# Decay length of a 2:1 electrolyte from two coupled modes

**Model and conventions.** I take aqueous CaCl₂ at 1 mM as a fully dissociated 2:1 salt in a dielectric continuum. The signed valences are $z_+=2$ and $z_-=-1$, and the number densities are $n_+=n$ and $n_-=2n$. The temperature is 298 K, and the relative permittivity of the model solvent is assumed to be $\varepsilon=$ 80. The ions are points. All numbers below belong to this model.

In SI units the Bjerrum length is $l_B=e^2/(4\pi\varepsilon_0\varepsilon k_BT)$. I use the moments $S_m=\sum_i n_iz_i^m$, with $S_1=0$ by electroneutrality, and

$$\kappa_D^2=4\pi l_BS_2,\qquad \Lambda=l_B\kappa_D,\qquad q=\frac{S_3}{S_2},\qquad p=\frac{S_4}{S_2}.$$

The Fourier transform of a radial function is $\hat f(k)=4\pi\int_0^\infty r^2f(r)\,\frac{\sin kr}{kr}\,dr$.

The statement I want to reproduce is the limiting law

$$\frac{\kappa}{\kappa_D}=1+\frac{\ln 3}{8}\,l_B\kappa_D\left(\frac{\sum_i n_iz_i^3}{\sum_i n_iz_i^2}\right)^2+\dots$$

Here $\kappa$ is the decay constant of the pair correlations, $h_{ij}\sim e^{-\kappa r}/r$.

**Closure.** The Ornstein–Zernike equation in matrix form is $(I-\hat cN)\hat h=\hat c$, with $N=\mathrm{diag}(n_i)$. If I keep just the Coulomb part $\hat c_{ij}=-4\pi l_Bz_iz_j/k^2$, it gives the Debye–Hückel result

$$h_{ij}(r)=-l_Bz_iz_j\,\frac{e^{-\kappa_Dr}}{r}.$$

My premise for the next step is that the rest of the direct correlation function is $c^0_{ij}=\tfrac12h_{ij}^2$, with this $h_{ij}$ inserted. Its transform is

$$\hat c^0_{ij}(k)=z_i^2z_j^2A(k),\qquad A(k)=\frac{2\pi l_B^2}{k}\arctan\frac{k}{2\kappa_D}.$$

**Two modes.** The full $\hat c$ is now built from two vectors, $z_i$ and $z_i^2$:

$$\hat c_{ij}=-a\,z_iz_j+A\,z_i^2z_j^2,\qquad a=\frac{4\pi l_B}{k^2}.$$

So the problem has a charge mode and a squared-charge mode. Two ion species are enough to carry both. The determinant is

$$D(k)=\det(I-\hat cN)=(1+aS_2)(1-AS_4)+aA\,S_3^2 .$$

The last term is the coupling between the modes, and it is proportional to $S_3^2$. At a zero of $D$ the matrix $(I-\hat cN)^{-1}=I+\hat hN$ diverges, so $\hat h$ has a pole there. A simple pole at $k=i\kappa$ contributes $e^{-\kappa r}/r$ to $h_{ij}(r)$.

**Closed solution.** I set $k=i\kappa$ and $x=\kappa/\kappa_D$, with $0<x<2$ so that the transform of $c^0$ converges. Then $aS_2=-1/x^2$, and

$$AS_2=\Lambda\,t(x),\qquad t(x)=\frac{\operatorname{artanh}(x/2)}{2x},\qquad t(1)=\frac{\ln3}{4}.$$

The condition $D=0$ becomes

$$(x^2-1)\,(1-p\Lambda t)=q^2\Lambda t .$$

It is transcendental in $x$ but linear in $\Lambda$, so I solve it for $\Lambda$:

$$\Lambda(x)=\frac{x^2-1}{t(x)\,[\,q^2+p(x^2-1)\,]}.$$

For the 2:1 salt $S_2=6n$, $S_3=6n$ and $S_4=18n$. Hence $q=1$, $p=3$ and

$$\boxed{\Lambda(x)=\frac{2x\,(x^2-1)}{(3x^2-2)\operatorname{artanh}(x/2)}}\qquad (1<x<2).$$

The salt concentration that belongs to a chosen $x$ follows in closed form from $n=\Lambda^2/(24\pi l_B^3)$.

**Which root.** For a given $\Lambda$ I need the smallest real $x$.

- For $x\le1$ there is no root if $3\Lambda t(1)<1$. Because $t$ increases with $x$, the left side of the pole condition is then zero or negative, while the right side is positive. At 1 mM, $3\Lambda t(1)=$ 0.103.
- For $1<x<2$ I write $s=x^2-1$ and look for zeros of $G(s)=s/(1+3s)-\Lambda t$. The first term is concave in $s$. The function $t$ is a power series in $x^2$ with positive coefficients, so it is convex in $s$. Thus $G$ is concave and has at most two zeros.
- $G$ is negative at $x=1$ and positive at $x=$ 1.1 for every concentration used below. The smaller root therefore lies between these two values, and it is simple.

**Numbers.** The model has $l_B=$ 0.701 nm. At 1 mM the Debye length is $1/\kappa_D=$ 5.61 nm and $\Lambda=$ 0.125. The root is $x=$ 1.0191, which gives a decay length $1/\kappa=$ 5.50 nm. The limiting law gives $x=$ 1.0172.

To see the approach to the law I repeat this at two lower concentrations:

| $c$ / mM | $\Lambda$ | $x-1$, two-mode model | $x-1$, limiting law | $(x-1)/\Lambda$, model |
|---|---|---|---|---|
| 1 | 0.125 | 0.0191 | 0.0172 | 0.152 |
| 0.1 | 0.0395 | 0.00560 | 0.00543 | 0.142 |
| 0.01 | 0.0125 | 0.00173 | 0.00172 | 0.139 |

The last column falls towards $\ln3/8=$ 0.137 as the solution is diluted.

The plot below shows $x-1=\kappa/\kappa_D-1$ against $\Lambda$ for the 2:1 salt, with $q=1$ and $p=3$ held fixed; the vertical line marks 1 mM. The two curves merge at small $\Lambda$, and the two-mode model rises increasingly above the straight line of the limiting law as $\Lambda$ grows.

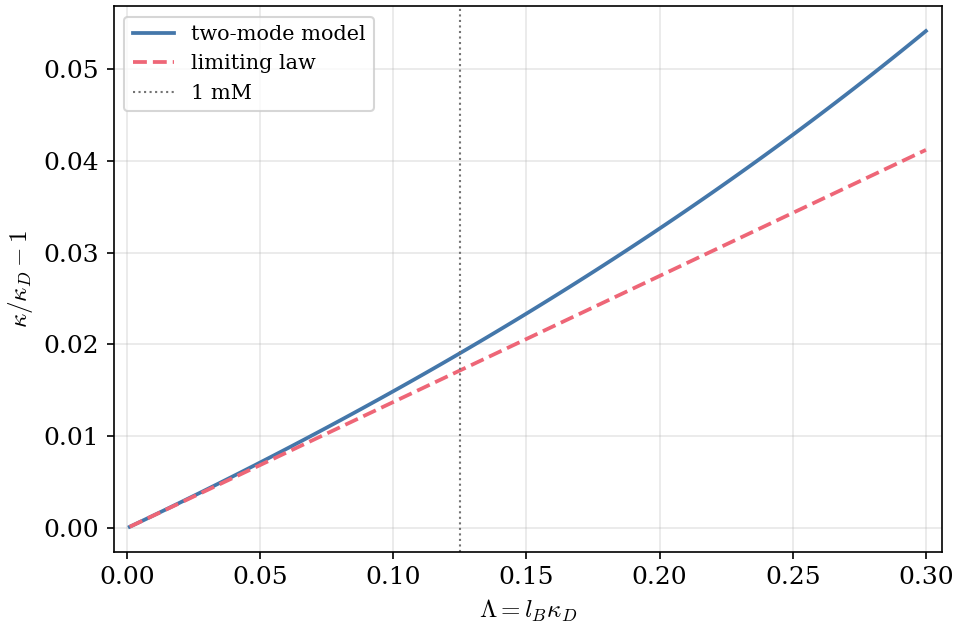

**Comparison with the general statement.** Near $x=1$ I have $x^2-1\simeq2(x-1)$ and $t\simeq\ln3/4$. For $q\neq0$ the closed solution then gives

$$\lim_{x\to1}\frac{x-1}{\Lambda(x)}=\frac{\ln3}{8}\,q^2 .$$

This is the coefficient of the limiting law, with no remainder. Nothing in the determinant depends on the number of species: with more ions $\hat c$ is still built from the same two vectors, and $D$ keeps its form with the moments summed over all species. The two-species model therefore shows the general mechanism.

I compare the linear term and nothing beyond it. The higher powers of $\Lambda$ in the closed solution follow from the premise $c^0_{ij}=\tfrac12h_{ij}^2$ with Debye–Hückel $h_{ij}$, and I have not derived the other contributions to $c^0_{ij}$ at those orders.

For any binary salt, electroneutrality $n_+z_+=n_-|z_-|$ reduces the moments to

$$q=z_+-|z_-|,\qquad p=z_+^2-z_+|z_-|+z_-^2 .$$

Two consequences follow.

- A symmetric salt has $q=0$. The modes decouple, and $x=1$ is a root for every $\Lambda$. The term linear in $\Lambda$ is absent.
- Exchanging the valences of cation and anion changes the sign of $q$ and leaves $p$ as it is. Since $q$ enters squared, a 1:2 salt has the same $\Lambda(x)$ as the 2:1 salt.

With $q^2=1$ the correction for the 2:1 salt is positive, so in this model its correlations decay faster than $e^{-\kappa_Dr}/r$.